## How wide can a warm drum of impregnated carbon be before self-heating rules out a steady state?

I have a large drum of impregnated carbon intended for a dry-bed abatement unit. Its radius is 0.3 m, its side wall is held at 325 K, and no gas flows through it. Suppose a slow reaction in the packing releases heat at an Arrhenius rate. Is there a critical radius beyond which conduction to the wall can no longer balance the heating? How hot is the axis at that limit? I would like to see the derivation, including where any approximation enters.

---

## Answer

Yes, if the Arrhenius rate is replaced by its exponential form near the wall temperature. The critical radius is then

$$
a_c=\sqrt{\frac{2\lambda R T_a^2}{E\,Q A}\,e^{E/RT_a}},
$$

and at this radius the axis is hotter than the wall by $(RT_a^2/E)\ln 4$. The derivation turns the heat equation into a relation between two quantities, from which the limit follows by completing a square.

### Premises

1. The bed is a cylinder of radius $a$ with insulated ends, and its temperature $T(r)$ depends on the distance $r$ from the axis alone.
2. Heat moves by conduction with constant effective conductivity $\lambda$.
3. The reaction is of zero order, so consumption of reactant does not alter its rate. The heat released per unit volume and time is $QA\,e^{-E/RT}$, where $Q>0$ is the heat released per mole of reaction, $A$ is the rate prefactor in moles per volume and time, $E$ is the molar activation energy and $R$ is the gas constant.
4. The wall is fixed at $T(a)=T_a$, and $T$ is smooth at the axis.

### Step 1: the heat balance

In a steady state, the heat conducted out of a thin cylindrical shell minus the heat conducted into it equals the heat generated inside it. With Fourier's law this gives

$$
-\frac{\lambda}{r}\frac{d}{dr}\left(r\frac{dT}{dr}\right)=QA\,e^{-E/RT}.
$$

The right side is positive. Integrating from the axis therefore gives $dT/dr<0$ for $r>0$, so the bed is hotter than the wall everywhere inside.

### Step 2: scaled variables

Define

$$
x=\frac ra,\qquad \theta=\frac{E(T-T_a)}{RT_a^2},\qquad \varepsilon=\frac{RT_a}{E}.
$$

Then $T=T_a(1+\varepsilon\theta)$, and the Arrhenius exponent becomes

$$
-\frac{E}{RT}=-\frac{1}{\varepsilon(1+\varepsilon\theta)}
=-\frac1\varepsilon+\frac{\theta}{1+\varepsilon\theta}.
$$

Substitution into the heat balance gives, with primes denoting $d/dx$,

$$
-\frac1x(x\theta')'=\delta\,\exp\left(\frac{\theta}{1+\varepsilon\theta}\right),
\qquad
\delta=\frac{E a^2 QA\,e^{-E/RT_a}}{\lambda R T_a^2}.
$$

**Fifth premise, the Frank-Kamenetskii approximation:** replace $\theta/(1+\varepsilon\theta)$ by $\theta$, its limit as $\varepsilon\to0$ at fixed $\theta$. The problem to solve is then

$$
-\frac1x(x\theta')'=\delta e^\theta,\qquad \theta'(0)=0,\qquad \theta(1)=0.
$$

### Step 3: a conserved combination

Introduce a scaled heat flow and a scaled local source,

$$
q=-x\theta',\qquad y=\delta x^2e^\theta .
$$

The differential equation says $xq'=y$. Differentiating $y$ gives

$$
xy'=y(2+x\theta')=y(2-q).
$$

Therefore

$$
x\frac{d}{dx}\left(y-2q+\frac{q^2}{2}\right)
=y(2-q)-2y+qy=0 .
$$

The bracket is constant. At the axis both $q$ and $y$ vanish, so the constant is zero and

$$
y=2q-\frac{q^2}{2}.
$$

### Step 4: the limit on $\delta$

At the wall $x=1$ and $\theta=0$, so $y(1)=\delta$. Writing $q_1=q(1)$,

$$
\delta=2q_1-\frac{q_1^2}{2}=2-\frac{(q_1-2)^2}{2}\le 2 .
$$

Every steady state of the exponential problem must satisfy this inequality. Equality requires $q_1=2$.

### Step 5: the temperature profile

It remains to show that steady states do exist up to the limit, and to find the axis temperature. Combining $xq'=y$ with the conserved relation gives

$$
xq'=\frac{q(4-q)}2 .
$$

For $x>0$ we have $y>0$, hence $0<q<4$, and the variables can be separated:

$$
\frac{dq}{q(4-q)}=\frac{dx}{2x}
\quad\Longrightarrow\quad
\frac{q}{4-q}=Bx^2
\quad\Longrightarrow\quad
q=\frac{4Bx^2}{1+Bx^2},
$$

where $B>0$ is a constant. Since $\theta'=-q/x$ and $\theta(1)=0$,

$$
\theta(x)=\int_x^1\frac{4Bs}{1+Bs^2}\,ds
=2\ln\frac{1+B}{1+Bx^2}.
$$

To check the differential equation, calculate

$$
\frac{q'}x=\frac{8B}{(1+Bx^2)^2},\qquad
\delta e^\theta=\delta\frac{(1+B)^2}{(1+Bx^2)^2}.
$$

These agree precisely when

$$
\delta=\frac{8B}{(1+B)^2}.
$$

Solving this quadratic for $B$ gives

$$
B_\pm=\frac{4-\delta\pm2\sqrt{4-2\delta}}{\delta}.
$$

For $0<\delta<2$ there are two positive roots, hence two steady states. The smaller root $B_-$ gives the cooler one, because the axis value $\theta(0)=2\ln(1+B)$ increases with $B$. At $\delta=2$ the roots merge at $B=1$, and

$$
\theta(0)=2\ln2=\ln4,\qquad
\Delta T_{\max}=\frac{RT_a^2}{E}\ln4 .
$$

For $\delta>2$ there is no steady state, by Step 4. Setting $\delta=2$ and solving for $a$ gives the critical radius stated at the top.

### What the approximation changes

For $\theta>0$, $\theta/(1+\varepsilon\theta)<\theta$, so the exponential source is larger than the Arrhenius source. This has two consequences.

- **For $\delta\le2$, a steady state also exists with the full Arrhenius source.** The cooler exponential profile is an upper solution of the Arrhenius problem, and $\theta=0$ is a lower solution. The theorem on ordered lower and upper solutions, which applies to this smooth source, gives a steady state between them. Its axis is no hotter than the exponential profile predicts.
- **For $\delta>2$, the nonexistence result belongs to the exponential source.** The full Arrhenius source is bounded by $QA$, and Schauder's fixed-point theorem then gives a steady state at any radius. Crossing $\delta=2$ therefore removes the guarantee of a steady state below the cooler exponential profile, since that profile no longer exists.

### Numbers for the drum

Treat the drum as a model bed with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Effective conductivity $\lambda$ | 0.15 W/(m K) |
| Activation energy $E$ | 90 kJ/mol |
| Heat of reaction $Q$ | 400 kJ/mol |
| Rate prefactor $A$ | 1.5 × 10¹⁰ mol/(m³ s) |

At the wall temperature of 325 K, the heat source is 20.6 W/m³ and the temperature scale $RT_a^2/E$ is 9.76 K. The critical radius follows as

$$
a_c=\sqrt{\frac{2\lambda(RT_a^2/E)}{QA\,e^{-E/RT_a}}},
$$

which is **0.377 m**. At that radius the axis would be 13.5 K above the wall.

Your drum's radius of 0.3 m is below this limit. Its parameter is $\delta=$ 1.27, and the smaller root is $B_-=$ 0.245. The cooler exponential steady state has an axis 4.28 K above the wall. By the comparison above, the full Arrhenius model also has a steady state, with an axis rise no greater than this.

The bed radius $a$ at which the exponential source allows a steady state is plotted against the axis temperature rise, with the wall held at 325 K and the parameters of the table fixed. The curve peaks at the critical radius, where the axis is 13.5 K above the wall. The line at the drum's radius cuts it twice, at the cooler steady state and at a hotter one with an axis rise of 31.7 K.

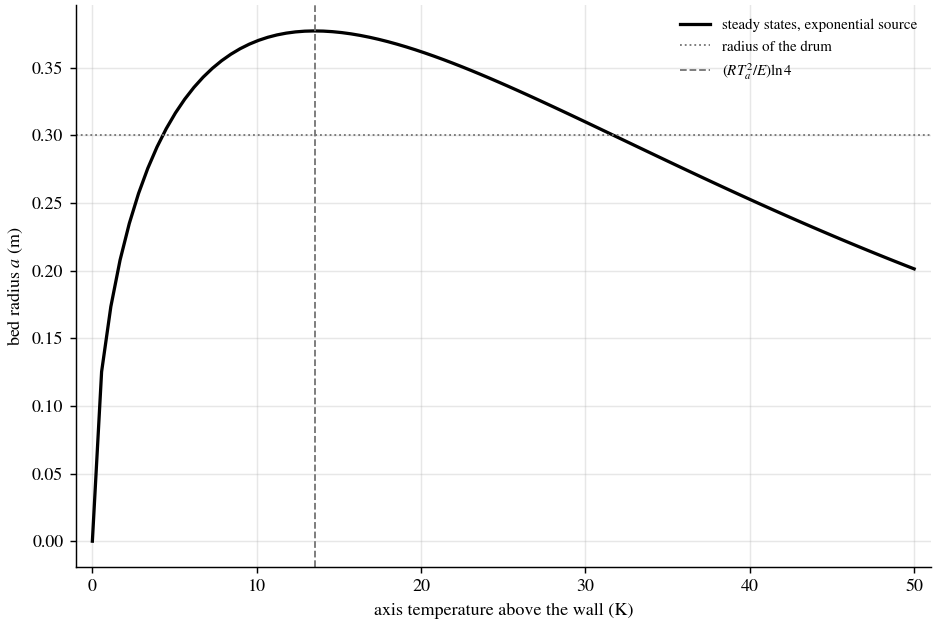

The margin depends on the wall temperature. Differentiating the formula for $a_c$ gives

$$
\frac{d\ln a_c}{dT_a}=\frac1{T_a}-\frac{E}{2RT_a^2},
$$

which is negative here because $E/RT_a=$ 33.3 exceeds 2. Near 325 K, the critical radius shrinks at a rate of 4.8 % per kelvin of wall warming. These numbers describe the model bed with the parameters in the table; a verdict on the actual drum requires its own values of $\lambda$, $E$ and the product $QA$.